\section{The G\"oppert-Mayer two-photon amplitude}

Two bound states of the same parity are not connected by the electric dipole operator. An oscillating field can still carry a system from one to the other by acting twice, and the process is resonant when two quanta of the field make up the energy difference. We derive its amplitude from second-order perturbation theory and then evaluate it, with the continuum of intermediate states included, for the $1s$--$2s$ transition of a hydrogen-like ion.

\subsection{Premises and conventions}

We use SI units and write $\mathrm{i}$ for the imaginary unit and $q_e>0$ for the elementary charge. The unperturbed Hamiltonian $H_0$ is independent of time and has a complete orthonormal set of eigenstates,
\begin{equation}
H_0|m\rangle=E_m|m\rangle,\qquad \sum_m|m\rangle\langle m|=1,\qquad \omega_{km}=\frac{E_k-E_m}{\hbar}.
\end{equation}
The symbol $\sum_m$ stands for a sum over the bound states together with an integral over the continuum. The initial state $|i\rangle$ and the final state $|f\rangle$ are normalized bound states with $E_f>E_i$. The $z$ component of the electric dipole operator is $d$, with matrix elements $d_{km}=\langle k|d|m\rangle$; for one electron $d=-q_ez$. For a field of angular frequency $\omega$ we define the resonance frequency and the two-photon detuning by
\begin{equation}
\omega_0=\tfrac12\omega_{fi},\qquad D=\omega_{fi}-2\omega .
\end{equation}
The derivation rests on five premises.
\begin{enumerate}
\item $H_0$ commutes with the inversion $\Pi$, and its eigenstates are chosen with definite parities $\pi_m=\pm1$. The vectors $d|i\rangle$ and $d|f\rangle$ have finite norm.
\item The field is classical, uniform over the system and polarized along $z$. It is switched on at time zero, when the system is in the state $|i\rangle$, and from then on the Hamiltonian is
\begin{equation}\label{eq:tp-H}
H(t)=H_0-d\,\mathcal{E}_0\cos\omega t .
\end{equation}
There is no other interaction.
\item The amplitudes are expanded in powers of $\mathcal{E}_0$, and the expansion is cut off after the second order.
\item No bound intermediate state is in one-photon resonance. More precisely, for all $\omega$ in a neighborhood of $\omega_0$ the energies $E_i\pm\hbar\omega$ stay at least a distance $\Delta>0$ from the spectrum of $H_0$, and no bound state has the energy $E_f+\hbar\omega_0$.
\item The field acts for a long time and is tuned near resonance: in the second-order amplitude we keep the leading term for $t\to\infty$ at fixed $Dt$.
\end{enumerate}

\subsection{The perturbation series and parity}

Expand the state vector in the eigenstates of $H_0$, with the unperturbed phases taken out:
\begin{equation}
|\psi(t)\rangle=\sum_m c_m(t)\,e^{-\mathrm{i}E_mt/\hbar}|m\rangle,\qquad c_m(0)=\delta_{mi}.
\end{equation}
Insert this in the Schr\"odinger equation with the Hamiltonian \eqref{eq:tp-H} and project on $\langle k|$. The terms containing $H_0$ cancel against the derivatives of the phases. Writing the cosine as $\frac12\sum_{s=\pm1}e^{-\mathrm{i}s\omega t}$, we obtain
\begin{equation}\label{eq:tp-cdot}
\dot c_k=\frac{\mathrm{i}\mathcal{E}_0}{2\hbar}\sum_m\sum_{s=\pm1}d_{km}\,e^{\mathrm{i}(\omega_{km}-s\omega)t}\,c_m .
\end{equation}
The phase of a term with $s=+1$ is stationary when $E_k=E_m+\hbar\omega$, so we call this term absorption and the term with $s=-1$ emission.

Now put $c_k=c_k^{(0)}+c_k^{(1)}+c_k^{(2)}+\dots$, where $c_k^{(p)}$ is proportional to $\mathcal{E}_0^p$. The right side of \eqref{eq:tp-cdot} carries one explicit factor $\mathcal{E}_0$. Equating equal powers and using the initial condition therefore gives $c_k^{(0)}=\delta_{ki}$ and the recursion
\begin{equation}\label{eq:tp-rec}
c_k^{(p+1)}(t)=\frac{\mathrm{i}\mathcal{E}_0}{2\hbar}\sum_m\sum_{s=\pm1}d_{km}\int_0^t e^{\mathrm{i}(\omega_{km}-s\omega)t'}c_m^{(p)}(t')\,dt' .
\end{equation}

Parity decides which orders contribute to a given state. The dipole operator is odd under inversion, $\Pi d\Pi=-d$. Taking the matrix element of this relation gives $\pi_k\pi_m d_{km}=-d_{km}$, so $d_{km}$ vanishes between states of equal parity. Each step of \eqref{eq:tp-rec} thus reverses the parity, and by induction
\begin{equation}\label{eq:tp-parity}
c_k^{(p)}=0\qquad\text{unless}\qquad \pi_k=(-1)^p\,\pi_i .
\end{equation}
A final state with parity opposite to that of $|i\rangle$ has no second-order amplitude. From here on we take $\pi_f=\pi_i$. Then all odd orders of $c_f$ vanish, as does $c_f^{(0)}$, and the series for $c_f$ begins with $c_f^{(2)}$.

\subsection{The first and second orders}

The time integrals can all be expressed through the function
\begin{equation}\label{eq:tp-F}
F(\Omega,t)=\int_0^t e^{\mathrm{i}\Omega t'}dt'=\frac{e^{\mathrm{i}\Omega t}-1}{\mathrm{i}\Omega}=e^{\mathrm{i}\Omega t/2}\,\frac{2\sin(\Omega t/2)}{\Omega},
\end{equation}
with $F(0,t)=t$. The integral form and the last form give, respectively, the two bounds
\begin{equation}\label{eq:tp-Fbound}
|F(\Omega,t)|\le t,\qquad |F(\Omega,t)|\le\frac{2}{|\Omega|}.
\end{equation}
Setting $p=0$ in \eqref{eq:tp-rec}, we find the first-order amplitude of an intermediate state,
\begin{equation}\label{eq:tp-c1}
c_m^{(1)}(t)=\frac{\mathrm{i}\mathcal{E}_0}{2\hbar}\,d_{mi}\sum_{s=\pm1}F(\omega_{mi}-s\omega,t).
\end{equation}
By premise 4, $|\omega_{mi}-s\omega|\ge\Delta/\hbar$. The second bound in \eqref{eq:tp-Fbound} then gives $|c_m^{(1)}|\le2\mathcal{E}_0|d_{mi}|/\Delta$ at all times, with $\mathcal{E}_0$ taken positive: in this order the population of the intermediate states stays bounded however long the field acts.

Inserting \eqref{eq:tp-c1} in \eqref{eq:tp-rec} and calling the sign index of the second step $s'$ gives
\begin{equation}\label{eq:tp-c2int}
c_f^{(2)}=-\frac{\mathcal{E}_0^2}{4\hbar^2}\sum_m d_{fm}d_{mi}\sum_{s,s'}\int_0^t e^{\mathrm{i}(\omega_{fm}-s'\omega)t'}F(\omega_{mi}-s\omega,t')\,dt' .
\end{equation}
For $\Omega\ne0$ the middle form of \eqref{eq:tp-F} splits the integrand into two exponentials, so that
\begin{equation}
\int_0^t e^{\mathrm{i}\Omega't'}F(\Omega,t')\,dt'=\frac{F(\Omega+\Omega',t)-F(\Omega',t)}{\mathrm{i}\Omega}.
\end{equation}
In \eqref{eq:tp-c2int} we have $\Omega=\omega_{mi}-s\omega$ and $\Omega'=\omega_{fm}-s'\omega$. The intermediate energy drops out of their sum, $\Omega+\Omega'=\omega_{fi}-(s+s')\omega$, while $\hbar\Omega=-(E_i+s\hbar\omega-E_m)$. Hence
\begin{equation}\label{eq:tp-c2}
c_f^{(2)}=-\frac{\mathrm{i}\mathcal{E}_0^2}{4\hbar}\sum_m\sum_{s,s'}d_{fm}d_{mi}\,
\frac{F\bigl(\omega_{fi}-(s+s')\omega,t\bigr)-F(\omega_{fm}-s'\omega,t)}{E_i+s\hbar\omega-E_m}.
\end{equation}
This is the complete second-order amplitude. In the first function $F$ the frequency is $D$ for two absorptions, $\omega_{fi}$ for one absorption and one emission in either order, and $\omega_{fi}+2\omega$ for two emissions. The second function $F$ comes from the lower limit of the first time integration, that is, from the switching on of the field.

\subsection{Isolating the resonant term}

The first function $F$ in \eqref{eq:tp-c2} does not depend on $m$ and can be taken out of the sum over intermediate states. What remains of that sum is
\begin{equation}\label{eq:tp-M}
M(\omega)=\sum_m\frac{d_{fm}d_{mi}}{E_i+\hbar\omega-E_m}=\langle f|\,d\,(E_i+\hbar\omega-H_0)^{-1}d\,|i\rangle
\end{equation}
for $s=+1$, and $M(-\omega)$ for $s=-1$. The second form follows from the completeness of the states $|m\rangle$. The sum converges absolutely, because the Cauchy--Schwarz inequality and premise 1 give
\begin{equation}\label{eq:tp-CS}
\sum_m|d_{fm}d_{mi}|\le\sqrt{\langle f|d^2|f\rangle\langle i|d^2|i\rangle}\equiv C<\infty ,
\end{equation}
and premise 4 then gives $|M(\pm\omega)|\le C/\Delta$. Separating the term with frequency $D$, we write \eqref{eq:tp-c2} as
\begin{equation}\label{eq:tp-split}
c_f^{(2)}=-\frac{\mathrm{i}\mathcal{E}_0^2}{4\hbar}\bigl[M(\omega)F(D,t)+R_1-R_2\bigr],
\end{equation}
where
\begin{align}
R_1&=[M(\omega)+M(-\omega)]\,F(\omega_{fi},t)+M(-\omega)\,F(\omega_{fi}+2\omega,t),\\
R_2&=\sum_m\sum_{s,s'}\frac{d_{fm}d_{mi}}{E_i+s\hbar\omega-E_m}\,F(\omega_{fm}-s'\omega,t).
\end{align}

We now take the limit of premise 5, in which $t\to\infty$ at fixed $Dt$ and consequently $\omega\to\omega_0$. By \eqref{eq:tp-F} the ratio $F(D,t)/t$ is a function of the product $Dt$, so the first term in the bracket grows in proportion to $t$. We show that $R_1/t$ and $R_2/t$ both tend to zero.

For $R_1$ the second bound in \eqref{eq:tp-Fbound} suffices. Each of its three terms is at most $2C/(\Delta\,\omega_{fi})$ in magnitude, independently of $t$.

For $R_2$ consider first a single intermediate state. The frequency $\omega_{fm}-s'\omega$ tends to $(E_f-s'\hbar\omega_0-E_m)/\hbar$, and if this limit is not zero, $F/t$ tends to zero by \eqref{eq:tp-Fbound}. For $s'=+1$ the limit cannot vanish, because $E_f-\hbar\omega_0=E_i+\hbar\omega_0$ lies outside the spectrum. For $s'=-1$ it vanishes at $E_m=E_f+\hbar\omega_0$. By premise 4 this is not the energy of a bound state, and a single energy in the continuum has zero weight in the integral over $m$. The summand of $R_2/t$ thus tends to zero almost everywhere. By the first bound in \eqref{eq:tp-Fbound} its magnitude does not exceed $|d_{fm}d_{mi}|/\Delta$, which is summable by \eqref{eq:tp-CS}. The dominated convergence theorem then gives $R_2/t\to0$.

The leading term of \eqref{eq:tp-split} is therefore
\begin{equation}\label{eq:tp-amp}
c_f^{(2)}(t)=-\frac{\mathrm{i}}{\hbar}\,W F(D,t)=-W\,\frac{e^{\mathrm{i}Dt}-1}{\hbar D},
\end{equation}
with the G\"oppert-Mayer two-photon amplitude
\begin{equation}\label{eq:tp-W}
W=\frac{\mathcal{E}_0^2}{4}\,M(\omega)=\frac{\mathcal{E}_0^2}{4}\sum_m\frac{d_{fm}d_{mi}}{E_i+\hbar\omega-E_m}.
\end{equation}
It has the dimension of energy, and its factor $1/4$ is the product of the two factors $1/2$ with which the absorption term enters the cosine. The squared modulus of \eqref{eq:tp-amp} is the transition probability under premises 1 to 5,
\begin{equation}\label{eq:tp-P}
P(t)=\frac{4|W|^2}{(\hbar D)^2}\,\sin^2\frac{Dt}{2},\qquad D=\omega_{fi}-2\omega .
\end{equation}
Since the denominators in \eqref{eq:tp-M} stay away from zero, $M(\omega)$ is continuous at $\omega_0$, and in the same limit $W$ may be evaluated at $\omega=\omega_0$.

\subsection{Consequences}

\paragraph{Intensity.} A plane wave in vacuum with field amplitude $\mathcal{E}_0$ has the cycle-averaged intensity $I=\frac12\varepsilon_0c\,\mathcal{E}_0^2$. Hence
\begin{equation}\label{eq:tp-WI}
W=\frac{M I}{2\varepsilon_0c},
\end{equation}
and at given $D$ and $t$ the probability is proportional to the square of the intensity.

\paragraph{Selection rules.} By \eqref{eq:tp-parity} the two-photon transition conserves parity, and the intermediate states that contribute have the parity opposite to that of $|i\rangle$ and $|f\rangle$. For one spinless electron in a central potential, $d$ is proportional to $\cos\theta$, which changes the orbital quantum number $l$ by $\pm1$ and leaves the magnetic quantum number unchanged. Two such steps change $l$ by $0$ or $\pm2$ and again leave the magnetic quantum number unchanged. Between two $s$ states, the intermediate states are the $p$ states with magnetic quantum number zero.

\paragraph{Line shape.} Equation \eqref{eq:tp-P} can be written as
\begin{equation}\label{eq:tp-line}
P=P_0\left[\frac{\sin(Dt/2)}{Dt/2}\right]^2,\qquad P_0=\left(\frac{|W|t}{\hbar}\right)^2 .
\end{equation}
The maximum $P_0$ lies at $D=0$ and grows as $t^2$. Because a probability cannot exceed one, the truncation of premise 3 cannot hold at resonance beyond $t=\hbar/|W|$; the long pulse of premise 5 has to be combined with a weak field. The probability falls to $P_0/2$ at $|D|t/2=x_h$, where $x_h=1.392$ is the positive root of $\sin^2x=x^2/2$. The full width at half maximum is thus $4x_h/t$ in $D$. A change of $\omega$ changes $D$ by twice as much, so the full width in the frequency of the field is
\begin{equation}\label{eq:tp-width}
\delta\omega=\frac{2x_h}{t}.
\end{equation}

\subsection{The hydrogen-like ion: scaling with the nuclear charge}

We model the ion as one nonrelativistic, spinless electron of mass $m_e$ bound to a fixed point nucleus of charge $Zq_e$. With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_eq_e^2)$ and the Hartree energy $E_h=q_e^2/(4\pi\varepsilon_0a_0)$, the substitution $r=(a_0/Z)\rho$ gives
\begin{equation}
H_0=-\frac{\hbar^2}{2m_e}\nabla^2-\frac{Zq_e^2}{4\pi\varepsilon_0r}=Z^2E_h\,h,\qquad h=-\frac12\nabla_\rho^2-\frac1\rho .
\end{equation}
The operator $h$ does not contain $Z$. Its spectrum consists of the levels $-1/(2n^2)$, with $n=1,2,\dots$, and the continuum above zero. For $i=1s$ and $f=2s$ the scaled energies are $-1/2$ and $-1/8$, so that
\begin{equation}\label{eq:tp-res}
\hbar\omega_0=\frac{3}{16}Z^2E_h,\qquad \epsilon\equiv\frac{E_i+\hbar\omega_0}{Z^2E_h}=-\frac{5}{16}.
\end{equation}
Premise 4 is satisfied. The scaled energy $\epsilon$ lies midway between the two lowest levels, $E_i-\hbar\omega_0$ corresponds to $-11/16$, below the whole spectrum, and $E_f+\hbar\omega_0$ corresponds to $+1/16$, where there is no bound state.

In \eqref{eq:tp-M} each dipole operator supplies a factor $-q_ea_0/Z$, and the inverse operator supplies $1/(Z^2E_h)$. Therefore
\begin{equation}\label{eq:tp-scale}
M(\omega_0)=\frac{q_e^2a_0^2}{E_h}\,\frac{\mathcal{M}}{Z^4}=4\pi\varepsilon_0a_0^3\,\frac{\mathcal{M}}{Z^4},
\end{equation}
with the pure number
\begin{equation}\label{eq:tp-Mdimless}
\mathcal{M}=\langle2s|\,\rho\cos\theta\,(\epsilon-h)^{-1}\rho\cos\theta\,|1s\rangle ,
\end{equation}
which is the same for every $Z$. The factor $q_e^2a_0^2/E_h$ is the atomic unit of $M$. Combining \eqref{eq:tp-scale} with \eqref{eq:tp-WI} gives
\begin{equation}\label{eq:tp-WZ}
W=\frac{2\pi a_0^3}{c}\,\frac{\mathcal{M}}{Z^4}\,I .
\end{equation}
The resonance frequency thus grows as $Z^2$, while at fixed intensity and duration $W$ falls as $Z^{-4}$ and $P_0$ as $Z^{-8}$.

\subsection{Evaluation of the sum over intermediate states}

\paragraph{Radial equation.} Write the two wave functions as $u(\rho)Y_{00}/\rho$, with
\begin{equation}
u_{1s}=2\rho\,e^{-\rho},\qquad u_{2s}=\frac{\rho}{\sqrt2}\Bigl(1-\frac\rho2\Bigr)e^{-\rho/2}.
\end{equation}
Both are chosen positive near the origin. This convention fixes the sign of $\mathcal{M}$, which does not affect $P$. Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$ and $h$ commutes with the angular momentum, the vector $(\epsilon-h)^{-1}\rho\cos\theta\,|1s\rangle$ has a wave function of the form $\chi(\rho)Y_{10}/(\sqrt3\,\rho)$. Applying $\epsilon-h$ to it shows that
\begin{equation}\label{eq:tp-chi}
(\epsilon-h_1)\chi=\rho\,u_{1s},\qquad h_1=-\frac12\frac{d^2}{d\rho^2}+\frac{1}{\rho^2}-\frac1\rho .
\end{equation}
As $\epsilon$ is outside the spectrum, this equation has a unique square-integrable solution, which vanishes as $\rho^2$ at the origin. The angular integral in \eqref{eq:tp-Mdimless} supplies a second factor $1/\sqrt3$, and
\begin{equation}\label{eq:tp-Mrad}
\mathcal{M}=\frac13\int_0^\infty\rho\,u_{2s}\,\chi\,d\rho .
\end{equation}
The single function $\chi$ contains the contributions of all bound and continuum $p$ states.

\paragraph{A discrete basis.} Put $\epsilon=-\kappa^2/2$, so that $\kappa^2=5/8$ and $\kappa=\sqrt{10}/4$, and define the Sturmian functions
\begin{equation}
S_n(\rho)=x^2e^{-x/2}L_{n-2}^{(3)}(x),\qquad x=2\kappa\rho,\qquad n=2,3,\dots
\end{equation}
The generalized Laguerre polynomials are normalized by their generating function,
\begin{equation}\label{eq:tp-gen}
\sum_{k=0}^\infty L_k^{(3)}(x)\,\xi^k=\frac{1}{(1-\xi)^4}\exp\Bigl(-\frac{x\xi}{1-\xi}\Bigr).
\end{equation}
Laguerre's equation, $xL''+(4-x)L'+(n-2)L=0$, turns into $d^2S_n/dx^2=(2/x^2-n/x+1/4)S_n$. In terms of $\rho$ this reads
\begin{equation}\label{eq:tp-sturm}
(\epsilon-h_1)S_n=\frac{1-y_n}{\rho}\,S_n,\qquad y_n=n\kappa .
\end{equation}
The polynomials $L_k^{(3)}$ are orthogonal and complete for the weight $x^3e^{-x}$, with squared norm $(k+3)!/k!$. The $S_n$ are therefore orthogonal and complete for the weight $1/\rho$:
\begin{equation}
\int_0^\infty S_nS_{n'}\,\frac{d\rho}{\rho}=N_n\delta_{nn'},\qquad N_n=n(n^2-1).
\end{equation}
We need the two overlaps
\begin{equation}
A_n=\int_0^\infty S_n\,\rho\,u_{1s}\,d\rho,\qquad B_n=\int_0^\infty S_n\,\rho\,u_{2s}\,d\rho .
\end{equation}
Multiply \eqref{eq:tp-chi} by $S_n$ and integrate. Two integrations by parts move $h_1$ onto $S_n$, without boundary terms because both functions vanish at the ends of the interval. Equation \eqref{eq:tp-sturm} then gives
\begin{equation}
\int_0^\infty S_n\,\chi\,\frac{d\rho}{\rho}=\frac{A_n}{1-y_n}.
\end{equation}
The denominator is not zero, since $y_n\ge\sqrt{10}/2>1$. The integral in \eqref{eq:tp-Mrad} is the scalar product of $\rho^2u_{2s}$ and $\chi$ with the weight $1/\rho$, and both functions have finite norm for this weight. Parseval's relation yields
\begin{equation}\label{eq:tp-pars}
\mathcal{M}=\frac13\sum_{n=2}^\infty\frac{A_nB_n}{N_n(1-y_n)} .
\end{equation}

\paragraph{The overlaps.} Both overlaps follow from the one integral
\begin{equation}\label{eq:tp-J}
J_n(\lambda)=\int_0^\infty S_n\,\rho\,e^{-\lambda\rho}\,d\rho=4\kappa^2N_n\,\frac{(\lambda-\kappa)^{n-2}}{(\lambda+\kappa)^{n+2}} .
\end{equation}
To obtain the last form, multiply the integral by $\xi^{n-2}$ and sum over $n$ for small $\xi$ with \eqref{eq:tp-gen}. The integrand becomes $\rho^3$ times a single exponential, and the result is $24\kappa^2[(\lambda+\kappa)-(\lambda-\kappa)\xi]^{-4}$. Its binomial series has the coefficients \eqref{eq:tp-J}.

Each derivative with respect to $\lambda$ brings down a factor $-\rho$, so
\begin{equation}
A_n=-2J_n'(1),\qquad B_n=-\frac{1}{\sqrt2}\Bigl[J_n'(\tfrac12)+\tfrac12J_n''(\tfrac12)\Bigr].
\end{equation}
Logarithmic differentiation of \eqref{eq:tp-J} gives
\begin{align}
\frac{J_n'}{J_n}&=\frac{2y_n-4\lambda}{\lambda^2-\kappa^2},\\
\frac{J_n''}{J_n}&=\frac{(2y_n-4\lambda)^2-2\lambda(2y_n-4\lambda)-4(\lambda^2-\kappa^2)}{(\lambda^2-\kappa^2)^2}.
\end{align}
The difference $\lambda^2-\kappa^2$ equals $3/8$ at $\lambda=1$ and $-3/8$ at $\lambda=1/2$. Inserting these values and collecting powers of $y_n$, we find
\begin{equation}\label{eq:tp-AB}
A_n=\frac{32}{3}(2-y_n)\,J_n(1),\qquad B_n=-\frac{16}{9\sqrt2}\,(8y_n^2-23y_n+18)\,J_n(\tfrac12).
\end{equation}
The product of the two functions $J_n$ simplifies because $(1\pm\kappa)(\frac12\pm\kappa)=\frac38(3\pm\sqrt{10})$ and $(\sqrt{10}+3)(\sqrt{10}-3)=1$:
\begin{equation}\label{eq:tp-JJ}
J_n(1)\,J_n(\tfrac12)=\frac{2^{10}\,5^2}{3^4}\,N_n^2\,\eta^n,\qquad \eta=\frac{3-\sqrt{10}}{3+\sqrt{10}}=-(\sqrt{10}-3)^2 .
\end{equation}

\paragraph{The series.} Substituting \eqref{eq:tp-AB} and \eqref{eq:tp-JJ} in \eqref{eq:tp-pars} gives
\begin{equation}\label{eq:tp-series}
\mathcal{M}=\frac{2^{18}\,5^2\sqrt2}{3^8}\sum_{n=2}^\infty n(n^2-1)\,\eta^n\,\frac{(2-y_n)(8y_n^2-23y_n+18)}{y_n-1},
\end{equation}
with $y_n=n\sqrt{10}/4$. Each term is $\eta^n$ times a rational function of $n$. The ratio of successive terms therefore tends to $\eta=-0.02633$, and the series converges absolutely. The first terms, with the prefactor included, are as follows.
\begin{center}
\begin{tabular}{crr}
\hline
$n$ & term & partial sum\\
\hline
2 & $6.92153$ & $6.92153$\\
3 & $1.41782$ & $8.33935$\\
4 & $-0.55362$ & $7.78574$\\
5 & $0.07395$ & $7.85968$\\
6 & $-0.00645$ & $7.85324$\\
7 & $0.00044$ & $7.85368$\\
8 & $-0.00003$ & $7.85365$\\
\hline
\end{tabular}
\end{center}
Carrying the summation to $n=25$ gives
\begin{equation}\label{eq:tp-value}
\mathcal{M}=7.85366,
\end{equation}
which by \eqref{eq:tp-scale} is the value of $M(\omega_0)$ in atomic units for $Z=1$.

The $S_n$ are not energy eigenfunctions, so the entries of the table are not the contributions of individual levels to \eqref{eq:tp-M}. The contribution of the $2p$ level follows from its radial function $u_{2p}=\rho^2e^{-\rho/2}/(2\sqrt6)$, which gives $\langle2p|\rho\cos\theta|1s\rangle=2^7\sqrt2/3^5$ and $\langle2s|\rho\cos\theta|2p\rangle=-3$. With the denominator $\epsilon+1/8=-3/16$, this level contributes $2^{11}\sqrt2/3^5=11.919$, which is larger than the whole sum. The higher $p$ levels and the continuum together contribute the difference, $-4.065$, and so interfere destructively with the path through $2p$.

\subsection{Numerical illustration: Li$^{2+}$}

Take the model ion with $Z=3$, which represents Li$^{2+}$, and let a field of intensity $I=1.0 \times 10^{11}$~W/cm$^2$ act on it for $t=1$~ps. By \eqref{eq:tp-res} the resonance lies at the photon energy $\hbar\omega_0=45.92$~eV, which corresponds to a vacuum wavelength of $27.0$~nm. The field amplitude is
\begin{equation}
\mathcal{E}_0=\sqrt{\frac{2I}{\varepsilon_0c}}=8.68 \times 10^{8}\ \mathrm{V/m}.
\end{equation}
The dimensionless ratios associated with premises 2, 3 and 5 are the size of the ion times the wave number, $\omega_0a_0/(Zc)=0.00410$; the field in units of the Coulomb field at the distance $a_0/Z$, namely $q_ea_0\mathcal{E}_0/(Z^3E_h)=6.25 \times 10^{-5}$; and the phase accumulated by the field during the pulse, $\omega_0t=6.98 \times 10^{4}$. The first two are small and the third is large.

Equations \eqref{eq:tp-scale} and \eqref{eq:tp-value} give $M(\omega_0)=0.09696$ atomic units. From \eqref{eq:tp-W}, or equivalently \eqref{eq:tp-WZ},
\begin{equation}
W=1.88 \times 10^{-6}\ \mathrm{eV},\qquad \frac{W}{\hbar}=2.86 \times 10^{9}\ \mathrm{s}^{-1}.
\end{equation}
The pulse therefore has $Wt/\hbar=0.00286$, and at resonance \eqref{eq:tp-line} gives the probability of finding the ion in the $2s$ state as
\begin{equation}
P_0=8.15 \times 10^{-6}.
\end{equation}
By \eqref{eq:tp-width} the full width of the resonance in photon energy is $\hbar\,\delta\omega=1.83$~meV. If the photon energy is set $1$~meV below resonance, then $\hbar D=2$~meV and $Dt/2=1.52$, and \eqref{eq:tp-P} gives $P=3.52 \times 10^{-6}$, a fraction $0.432$ of the resonant value.

The plot below shows the probability \eqref{eq:tp-P} for Li$^{2+}$ against $\hbar(\omega_0-\omega)=\hbar D/2$ at the fixed intensity $I=1.0 \times 10^{11}$~W/cm$^2$, for pulses of duration $t=1$, $0.75$ and $0.5$~ps. Doubling the duration makes the peak four times as high and half as wide. For the longest pulse the line has the width $1.83$~meV at the marked half maximum, and its first zeros lie $\pi\hbar/t=2.07$~meV on either side of resonance, with weak side maxima beyond them.

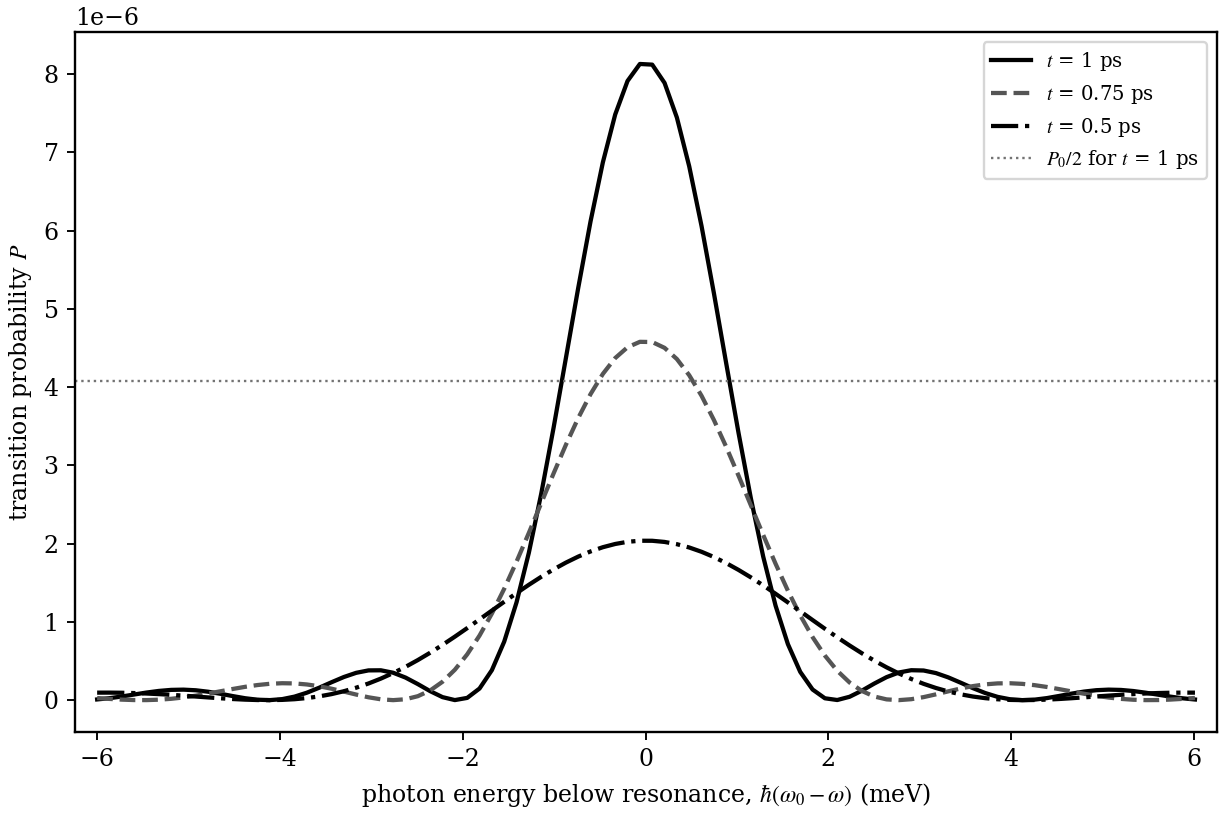

